**Thermal noise of a finned back cavity: what "thin layers" assumes**

Dear Ines,

For the back cavity with the silicon fins, I start from the law of thermal-boundary-layer noise for thermal layers that are thin compared with the space between the walls. Your fins reduce that space, so this is the assumption to examine. Dropping it lowers the predicted noise power, and the first correction is the factor $1-(\gamma-1)S\delta/V$. At 1000 Hz, in the model cavity below, this removes 16.0 percent of the noise power.

The law in question is

$$S_p^{(0)}=\frac{2k_BT\,\gamma(\gamma-1)P_0\,S\,\delta}{\omega V^2},\qquad \delta=\sqrt{\frac{2\alpha}{\omega}} .$$

Here $S_p$ is the one-sided pressure noise density in Pa²/Hz, $V$ the gas volume, $S$ the wall area, $P_0$ and $T$ the mean pressure and temperature, $\gamma$ the ratio of heat capacities and $\alpha$ the thermal diffusivity of the gas. Since $\delta\propto\omega^{-1/2}$, the density falls as $\omega^{-3/2}$.

I keep the other premises. The gas is ideal, the pressure is uniform in the cavity, the cavity is sealed, the diaphragm is held still, and the fins stay at temperature $T$. The fluctuations are classical, $\hbar\omega\ll k_BT$. All the wall area belongs to flat, parallel fin faces separated by gaps of width $2h$, so that $V/S=h$. Amplitudes vary as $e^{i\omega t}$.

**Where the assumption enters**

Let the diaphragm impose a small pressure amplitude $p$. With $x$ measured from the middle of a gap, the temperature amplitude $\theta$ obeys

$$i\omega\,\theta=\frac{i\omega\,p}{\rho_0c_p}+\alpha\,\frac{d^2\theta}{dx^2},\qquad \theta(\pm h)=0,$$

where $\rho_0$ is the mean density and $c_p$ the specific heat at constant pressure. The solution is

$$\theta=\frac{p}{\rho_0c_p}\left[1-\frac{\cosh(qx)}{\cosh(qh)}\right],\qquad q=\frac{1+i}{\delta}.$$

The average of the cosh ratio over the gap is

$$F=\frac{\tanh(qh)}{qh}.$$

For an ideal gas the relative density change is $p/P_0-\theta/T$, and $P_0/(\rho_0c_pT)=(\gamma-1)/\gamma$. The averaged density change is therefore $(p/\gamma P_0)\,[1+(\gamma-1)F]$. By conservation of mass it equals the volume pushed in by the diaphragm, divided by $V$. The acoustic admittance, volume velocity over pressure, follows:

$$Y=i\omega C\,[1+(\gamma-1)F],\qquad C=\frac{V}{\gamma P_0}.$$

With the diaphragm still, the fluctuation-dissipation theorem gives

$$S_p=4k_BT\,\mathrm{Re}\,\frac1Y=4k_BT\,\frac{\mathrm{Re}\,Y}{|Y|^2}.$$

The numerator describes the fluctuating source, the heat exchanged with the walls. The denominator describes how stiffly the gas turns that source into pressure. The thin-layer assumption acts on both.

In the numerator, it replaces $\tanh(qh)$ by 1, so each fin face has its own exponential layer. Write $\epsilon=\delta/h=S\delta/V$. Then $F=(1-i)\epsilon/2$, and

$$\mathrm{Re}\,Y=\omega C\,(\gamma-1)\,\frac{\epsilon}{2}.$$

In the denominator, it replaces $|Y|$ by $\omega C$, as though all the gas were compressed adiabatically. Both replacements together give $S_p^{(0)}$.

**The first correction**

The two replacements fail at different rates. For small $\epsilon$, $\tanh(qh)$ differs from 1 by a term of magnitude $2e^{-2/\epsilon}$, which vanishes faster than any power of $\epsilon$. The overlap of layers from facing fins thus contributes nothing to a power series in $\epsilon$.

The denominator does contribute. With the same $F$,

$$\frac{|Y|^2}{\omega^2C^2}=\left[1+\frac{(\gamma-1)\epsilon}{2}\right]^2+\left[\frac{(\gamma-1)\epsilon}{2}\right]^2
=1+(\gamma-1)\epsilon+\frac{(\gamma-1)^2\epsilon^2}{2}.$$

Dividing the unchanged source by this and expanding gives

$$S_p=S_p^{(0)}\left[1-(\gamma-1)\frac{S\delta}{V}+\frac{(\gamma-1)^2}{2}\left(\frac{S\delta}{V}\right)^2+\dots\right].$$

The sign has a simple origin. Gas near a fin can give up its heat of compression, so it is softer than gas in the middle of the gap. A softer cavity turns the same volume-velocity noise into less pressure noise.

The correction also flattens the spectrum. Because $\epsilon\propto\omega^{-1/2}$, the local exponent becomes $-3/2+(\gamma-1)\epsilon/2$ to first order.

**The size in your cavity**

I take a model air with an assumed $\gamma$ of 1.4 and an assumed diffusivity of 20 mm²/s, at 300 K and 100000 Pa. The cavity holds 4 mm³ of gas in gaps 400 µm wide, which makes the fin area 20 mm². The numbers below belong to this model.

To test the expansion I also keep the complete $F$. With $u=h/\delta$, its real part $A$ and minus its imaginary part $B$ are

$$A=\frac{\sinh2u+\sin2u}{2u(\cosh2u+\cos2u)},\qquad
B=\frac{\sinh2u-\sin2u}{2u(\cosh2u+\cos2u)},$$

and the noise for any layer thickness is

$$S_p=\frac{4k_BT\gamma P_0}{\omega V}\,G(u),\qquad
G=\frac{(\gamma-1)B}{[1+(\gamma-1)A]^2+(\gamma-1)^2B^2}.$$

In the table, the thin-layer column is $\sqrt{S_p^{(0)}}$. The last two columns are factors on the noise power $S_p^{(0)}$.

| Frequency (Hz) | $\delta$ (µm) | $S\delta/V$ | Thin-layer noise (µPa/√Hz) | First-order factor | Complete factor |
|---|---|---|---|---|---|
| 100 | 252 | 1.26 | 15.3 | 0.495 | 0.295 |
| 1000 | 79.8 | 0.399 | 2.71 | 0.840 | 0.862 |
| 10000 | 25.2 | 0.126 | 0.483 | 0.950 | 0.951 |

At 1000 Hz the first-order term lowers the power by 16.0 percent, and the complete expression lowers it by 13.8 percent. The latter is a change of −0.64 dB. Overlap of the layers raises the source term $\mathrm{Re}\,Y$ by 0.86 percent at this frequency, less than a tenth of the first-order correction. The softening of the gas is what matters here.

At 10000 Hz the first-order term is 5.05 percent, and the local exponent is −1.475 instead of $-3/2$.

At 100 Hz the ratio $S\delta/V$ exceeds 1, so the premise of the expansion is gone. The thin-layer law then overstates the noise power by a factor of 3.39, and the complete expression is the one to use.

The first correction to the thin-layer law is plotted here as a factor on $S_p^{(0)}$ against frequency, beside the complete factor, for gaps 400 µm wide, $\gamma=$ 1.4 and $\alpha=$ 20 mm²/s. Toward high frequency the two curves merge and approach 1. Toward 100 Hz the complete factor drops well below the first-order one.

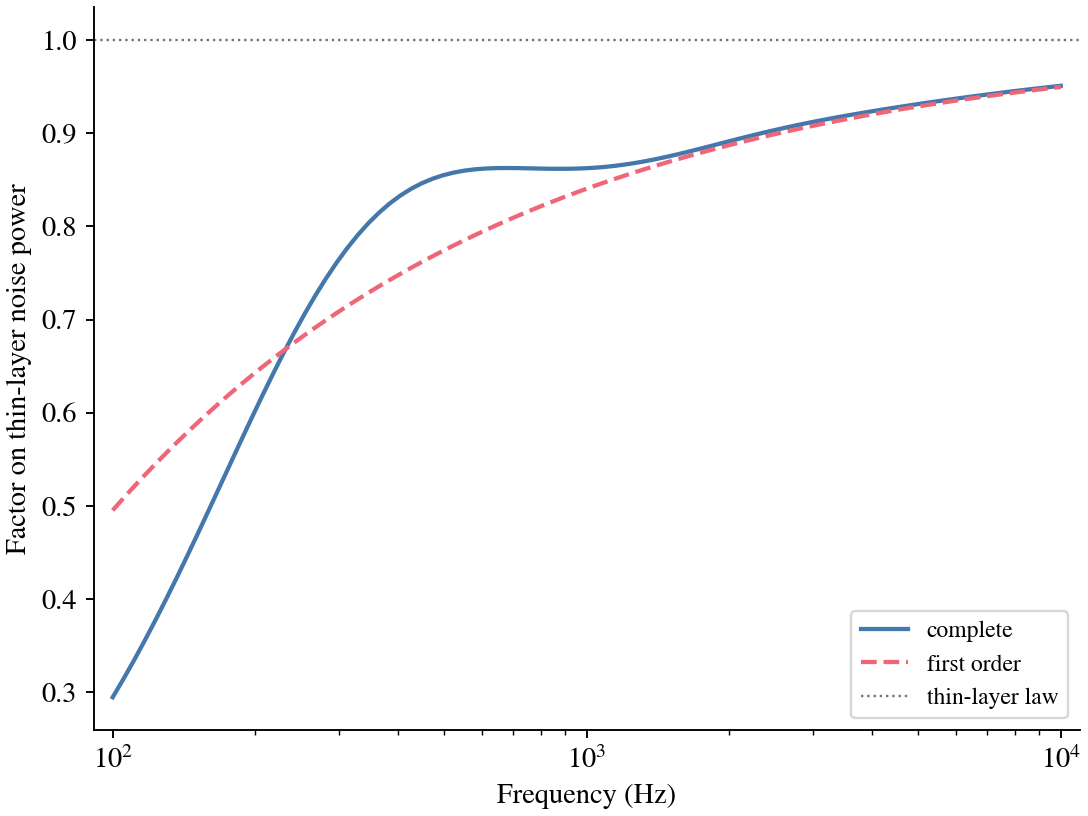

If you accept a first-order correction $\eta$ in noise power, the corresponding frequency follows from $(\gamma-1)S\delta/V=\eta$:

$$f_\eta=\frac{\alpha}{\pi}\left[\frac{(\gamma-1)S}{\eta V}\right]^2 .$$

For $\eta$ equal to 10 percent this is 2550 Hz. Above it, the first-order term is smaller than your tolerance. Halving the gap at fixed gas volume doubles $S/V$ and moves this frequency up by a factor of four.

**Two consequences for the design**

First, the noise does not continue to rise as $\omega^{-3/2}$ toward low frequency. For $u\ll1$, $B\to2u^2/3$ and $A\to1$, so

$$S_p\to\frac{4k_BT(\gamma-1)P_0h^2}{3\gamma\alpha V}.$$

This limit is independent of frequency. In your cavity it corresponds to 8.88 µPa/√Hz.

Second, more fins do not mean more noise without end. At fixed gas volume and frequency, the thin-layer law grows as $1/h$ when the gaps shrink. The complete $G(u)$, searched numerically between $u=1/2$ and $u=3$, has its maximum at $u=$ 1.30. At 1000 Hz that is a gap of 208 µm, narrower than yours. Moving your fins closer therefore raises the noise at this frequency until that gap is reached. Far below it, the low-frequency limit above applies and the noise power falls as $h^2$.

**A check from thermodynamics**

The total pressure variance can be found without solving the heat equation. For an ideal gas with constant heat capacity $C_V$, the pressure is $p=(\gamma-1)U/V$, where $U$ is the thermal energy. In contact with walls at temperature $T$, $U$ has variance $k_BT^2C_V$, and $C_V=P_0V/[(\gamma-1)T]$. Hence

$$\langle\Delta p^2\rangle=\frac{(\gamma-1)k_BTP_0}{V}.$$

The spectrum must integrate to this value. Since $d\omega/\omega=2\,du/u$, the condition is

$$\int_0^\infty\frac{G(u)}{u}\,du=\frac{\pi(\gamma-1)}{4\gamma}.$$

Numerical integration of the complete $G$ confirms it, which fixes the prefactor of the noise law independently. The thin-layer law fails the same test: the integral of $\omega^{-3/2}$ diverges at its lower end. A finite thermal energy variance thus requires the low-frequency spectrum to depart from that law, and in your cavity the departure begins with the softening of the gas beside the fins.